\section*{Effective band edge of a digital alloy}

\textbf{Conventions.} A digital alloy is a periodic stack of wells and barriers with period $L$ along the growth axis $x$. The barriers fill a fraction $f$ of each period, with $0<f<1$. The potential is $V_0>0$ in the barriers and $0$ in the wells, so energies are measured from the well floor. One effective mass $m$ holds throughout, the interfaces are abrupt, and the in-plane wave vector is zero. The envelope function and its derivative are then continuous at each interface. The lengths and energies are scaled as
\begin{equation}
s=\frac{x}{L},\qquad e=\frac{2mL^2E}{\hbar^2},\qquad v=\frac{2mL^2V_0}{\hbar^2},\qquad a=1-f .
\end{equation}
The origin is the centre of a barrier. The envelope equation becomes
\begin{equation}
-u''+w(s)\,u=e\,u,\qquad w=v\ \text{for}\ |s|<\tfrac f2,\qquad w=0\ \text{for}\ \tfrac f2<s<1-\tfrac f2 ,
\end{equation}
with $w(s+1)=w(s)$. Angle brackets denote the mean over one period.

\section*{Problem 1: A positive periodic state}

Find the condition for a periodic solution that is even about the barrier centre and has $0<e<v$. Show that exactly one such solution is positive everywhere.

\paragraph{Solution.} Inside the barrier the even solution is a hyperbolic cosine. Evenness and periodicity together make the solution even about the well centre $s=\tfrac12$ as well. With the value at the interface set to 1,
\begin{equation}
u=\frac{\cosh(\sqrt{v-e}\,s)}{\cosh(\sqrt{v-e}\,f/2)}\ \text{(barrier)},\qquad
u=\frac{\cos\!\big(\sqrt e\,(s-\tfrac12)\big)}{\cos(\sqrt e\,a/2)}\ \text{(well)} .
\end{equation}
Continuity of $u'$ at $s=f/2$ gives the matching condition
\begin{equation}
\sqrt e\,\tan\frac{\sqrt e\,a}{2}=\sqrt{v-e}\,\tanh\frac{\sqrt{v-e}\,f}{2}.
\end{equation}
The function $u$ is positive in the well if $\sqrt e\,a/2<\pi/2$, that is, if $e<\pi^2/a^2$. At larger $e$ the cosine changes sign inside the well, and at equality it vanishes at the interface, where a positive solution cannot vanish.

Consider therefore the interval $0<e<\min(v,\pi^2/a^2)$. The left side of the matching condition rises strictly from zero. The right side falls strictly from a positive value. At the upper end, either the right side has reached zero while the left side is positive, or the left side has diverged. The two sides cross once. This crossing is the required positive state, called $u_0$ below, with energy $e_0$.

\section*{Problem 2: Its energy is the miniband edge}

Show that no Bloch state lies below $e_0$, and that $e_0<fv$.

\paragraph{Solution.} Let $\psi(s+1)=e^{i\theta}\psi(s)$ be a Bloch state, normalised to $\int_0^1|\psi|^2ds=1$, with energy $\varepsilon$. Write $\psi=u_0\varphi$. Since $u_0$ is positive and periodic, $\varphi$ is well defined and carries the same phase $\theta$. The equation for $u_0$ gives $w=e_0+u_0''/u_0$, and the product rule gives
\begin{equation}
|\psi'|^2+\frac{u_0''}{u_0}|\psi|^2=u_0^2|\varphi'|^2+\frac{d}{ds}\big(u_0u_0'|\varphi|^2\big).
\end{equation}
The function $u_0u_0'|\varphi|^2$ is continuous and periodic, so its derivative integrates to zero over a period. Hence
\begin{equation}
\varepsilon=\int_0^1\big(|\psi'|^2+w|\psi|^2\big)ds=e_0+\int_0^1u_0^2|\varphi'|^2ds\ \ge\ e_0 .
\end{equation}
Equality requires constant $\varphi$, hence $\theta=0$. The lowest miniband edge is the periodic state of Problem 1.

The second equality also holds for a normalised periodic trial function that is not an eigenstate, with $\varepsilon$ read as its mean energy. The trial function $\psi=1$ has mean energy $\langle w\rangle=fv$. Here $\varphi=1/u_0$ is not constant, so $e_0<fv$. The edge lies below the thickness average of the potential.

\section*{Problem 3: The shift through second order}

Find $e_0$ through second order in $v$ by perturbation theory in real space.

\paragraph{Solution.} For $v=0$ the periodic problem has the levels $(2\pi n)^2$ with integer $n$. The level $n=0$ is nondegenerate and $w$ is bounded, so regular perturbation theory applies. Write
\begin{equation}
u=1+u_1+u_2+\dots,\qquad e_0=e_1+e_2+\dots,\qquad \langle u_1\rangle=\langle u_2\rangle=0,
\end{equation}
where the index counts powers of $v$. The first two orders are
\begin{equation}
-u_1''+w=e_1,\qquad -u_2''+w\,u_1=e_1u_1+e_2 .
\end{equation}
The mean of a second derivative of a periodic function with continuous slope is zero. The mean of the first equation is $e_1=fv$. The mean of the second, followed by an integration by parts, is
\begin{equation}
e_2=\langle(w-e_1)u_1\rangle=\langle u_1''u_1\rangle=-\langle u_1'^2\rangle .
\end{equation}
The slope $u_1'$ follows from $u_1''=w-fv$, which equals $av$ in the barrier and $-fv$ in the well. By symmetry $u_1'$ vanishes at both layer centres, so
\begin{equation}
u_1'=a\,v\,s\ \text{(barrier)},\qquad u_1'=f\,v\,\big(\tfrac12-s\big)\ \text{(well)} .
\end{equation}
Both pieces equal $fav/2$ at $s=f/2$, as continuity demands. The slope changes sign from negative to positive at the barrier centre, so $u_1$ has its minimum there: the envelope moves weight from the barriers into the wells. The mean square is
\begin{equation}
\langle u_1'^2\rangle=\frac{a^2v^2f^3}{12}+\frac{f^2v^2a^3}{12}=\frac{v^2f^2a^2}{12},
\end{equation}
because $f+a=1$. Therefore
\begin{equation}
e_0=fv-\frac{v^2f^2(1-f)^2}{12}+O(v^3).
\end{equation}

\section*{Problem 4: The third order from the matching condition}

Derive the second-order term again from the matching condition, and find the next term.

\paragraph{Solution.} Both sides of the matching condition are even in their square roots, hence analytic in $e$ and $v$ near the origin. The difference of the two sides has the $e$-derivative $a/2+f/2=1/2$ there. By the implicit function theorem there is one analytic branch $e(v)$ with $e(0)=0$. The root of Problem 1 satisfies $0<e_0<v$, so it lies on this branch for small $v$.

Let $g=v-e$. The Taylor series of the tangent and hyperbolic tangent give
\begin{equation}
\frac{ea}{2}+\frac{e^2a^3}{24}+\frac{e^3a^5}{240}
=\frac{gf}{2}-\frac{g^2f^3}{24}+\frac{g^3f^5}{240}+O(v^4).
\end{equation}
Multiplication by 2 and use of $ea+ef=e$ lead to
\begin{equation}
e=fv-\frac{e^2a^3+g^2f^3}{12}-\frac{e^3a^5-g^3f^5}{120}+O(v^4).
\end{equation}
In second order, $e=fv$ and $g=av$ may be inserted in the first fraction:
\begin{equation}
e_2=-\frac{v^2f^2a^2(a+f)}{12}=-\frac{v^2f^2a^2}{12},
\end{equation}
in agreement with Problem 3. In third order, $e^2$ contributes $2fv\,e_2$ and $g^2$ contributes $-2av\,e_2$. With $a^2-f^2=a-f=1-2f$,
\begin{equation}
e_3=-\frac{v\,e_2fa(a^2-f^2)}{6}-\frac{v^3f^3a^3(a^2-f^2)}{120}
=v^3f^3a^3(1-2f)\left(\frac1{72}-\frac1{120}\right),
\end{equation}
so that
\begin{equation}
e_3=\frac{v^3f^3(1-f)^3(1-2f)}{180}.
\end{equation}

\section*{Problem 5: The result in physical units}

(a) Restore the units. (b) Check the result by exchanging wells and barriers. (c) Find the period at which the second-order shift has a prescribed magnitude $\delta$.

\paragraph{Solution.} (a) Multiplication by $\hbar^2/(2mL^2)$ gives the effective band edge
\begin{equation}
E=fV_0-\frac{mL^2V_0^2f^2(1-f)^2}{6\hbar^2}+E_3+O(V_0^4),
\end{equation}
\begin{equation}
E_3=\frac{m^2L^4V_0^3f^3(1-f)^3(1-2f)}{45\hbar^4}.
\end{equation}
The first two terms are the edge through second order in $V_0$. The third term divided by the magnitude of the second is
\begin{equation}
\frac{E_3}{|E_2|}=\frac{2mL^2V_0}{15\hbar^2}\,f(1-f)(1-2f).
\end{equation}

(b) A potential $V_0$ on the fraction $f$ equals a uniform potential $V_0$ plus a potential $-V_0$ on the fraction $1-f$. On the analytic branch this requires
\begin{equation}
E(f,V_0)=V_0+E(1-f,-V_0).
\end{equation}
The first order satisfies it, since $V_0-(1-f)V_0=fV_0$. The second order is unchanged by both replacements. In the third order, $V_0^3$ and $1-2f$ both change sign, so the product is unchanged. At $f=1/2$ the third-order term vanishes.

(c) Setting $|E_2|=\delta$ and solving for the period gives
\begin{equation}
L_\delta=\frac{\hbar}{V_0f(1-f)}\sqrt{\frac{6\delta}{m}} .
\end{equation}

\section*{Problem 6: An InGaAs/InAlAs digital alloy on InP}

A model digital alloy is grown by molecular-beam epitaxy on InP. InGaAs layers act as wells and InAlAs layers as barriers for electrons. The layers are taken as unstrained, so the substrate adds no term to the envelope equation. The assumed common mass is $m=0.05\,m_e$ and the assumed offset is $V_0=0.5$ eV. The growth rates are 0.3 nm/s for the wells and 0.25 nm/s for the barriers. In each period the shutters are open for 4 s and 3.2 s, respectively. Find the band edge, compare it with the matching condition, and find the period for which the second-order shift is 5 meV at the same $f$.

\paragraph{Solution.} Each thickness is its growth rate times its shutter time, so
\begin{equation}
L=r_wt_w+r_bt_b=2\ \text{nm},\qquad f=\frac{r_bt_b}{L}=0.400.
\end{equation}
The scaled offset is $v=2.62$. The thickness average is $fV_0=200.00$ meV, and the second-order term is $-6.30$ meV. The edge through second order is
\begin{equation}
E=193.70\ \text{meV}
\end{equation}
above the well floor. The third-order term is $0.053$ meV. The root of the matching condition gives 193.76 meV, which differs from the second-order result by 0.057 meV.

Multiplying both shutter times by one factor changes $L$ and leaves $f$ unchanged. For three such factors the model gives the following edges.

\begin{center}
\begin{tabular}{cccc}
Factor & $L$ (nm) & Second order (meV) & Matching condition (meV)\\
\hline
$1/2$ & 1 & 198.43 & 198.43\\
1 & 2 & 193.70 & 193.76\\
2 & 4 & 174.80 & 175.90
\end{tabular}
\end{center}

Doubling the period multiplies the second-order shift by 4, because the shift is proportional to $L^2$. The formula of Problem 5(c) gives a period of 1.78 nm for a shift of 5 meV.

The second-order edge drops increasingly below the root of the matching condition as the period grows, while at short periods both approach the thickness average $fV_0$. The edges are plotted against $L$ at fixed $f=0.400$, $V_0=0.5$ eV and $m=0.05\,m_e$.

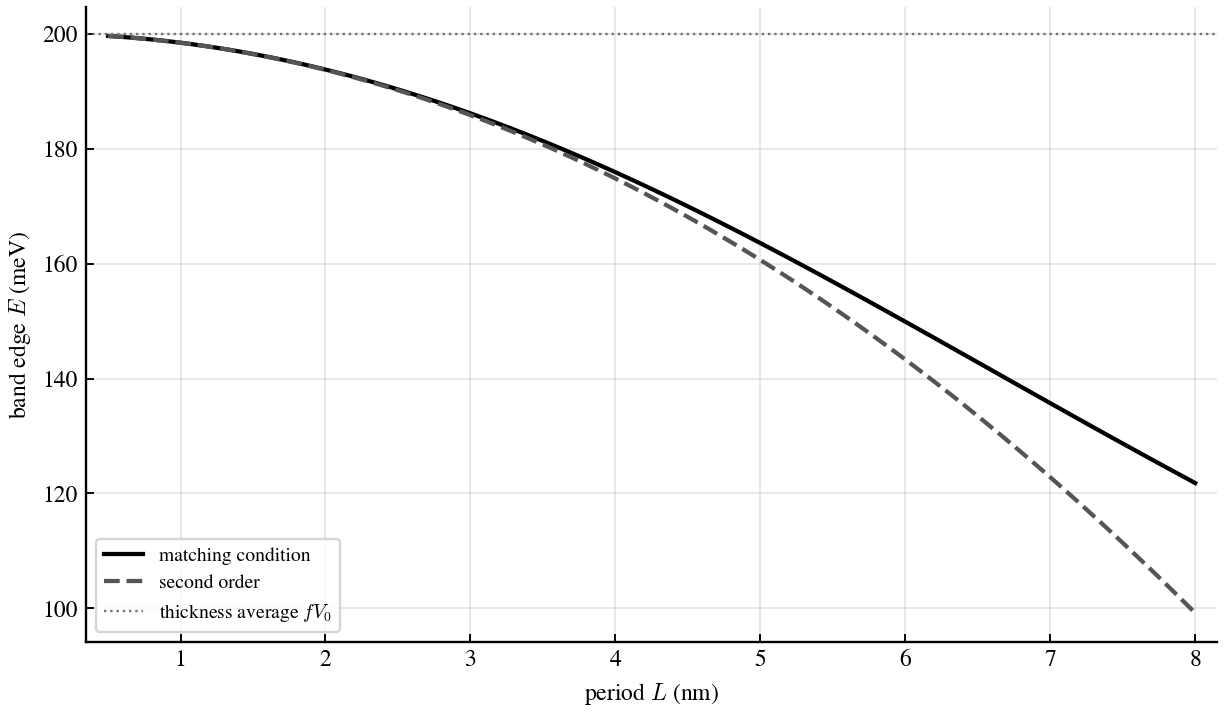

\section*{Problem 7: Shutter times for a prescribed edge}

In the model of Problem 6, the edge is to lie at $E_*=200$ meV with the period $L$ unchanged. Find the barrier fraction through first order in $V_0$ at fixed $E_*/V_0$, and the two shutter times.

\paragraph{Solution.} Let $\phi=E_*/V_0$ and $f=\phi+\eta$. The edge condition, divided by $V_0$, is
\begin{equation}
\phi=\phi+\eta-\frac{mL^2V_0}{6\hbar^2}f^2(1-f)^2+O(V_0^2).
\end{equation}
Thus $\eta$ is of first order in $V_0$, and replacing $f$ by $\phi$ in the last explicit term changes the equation in second order. Hence
\begin{equation}
f=\phi+\frac{mL^2V_0}{6\hbar^2}\phi^2(1-\phi)^2+O(V_0^2).
\end{equation}
With $\phi=0.400$ this gives $f=0.4126$. The shutter times are
\begin{equation}
t_b=\frac{fL}{r_b}=3.30\ \text{s},\qquad
t_w=\frac{(1-f)L}{r_w}=3.92\ \text{s}.
\end{equation}
For this fraction the matching condition gives an edge of 199.93 meV, which differs from the target by 0.07 meV. The barrier shutter stays open longer than in Problem 6 and the well shutter for a shorter time, which offsets the lowering of the edge by the redistribution of the envelope into the wells.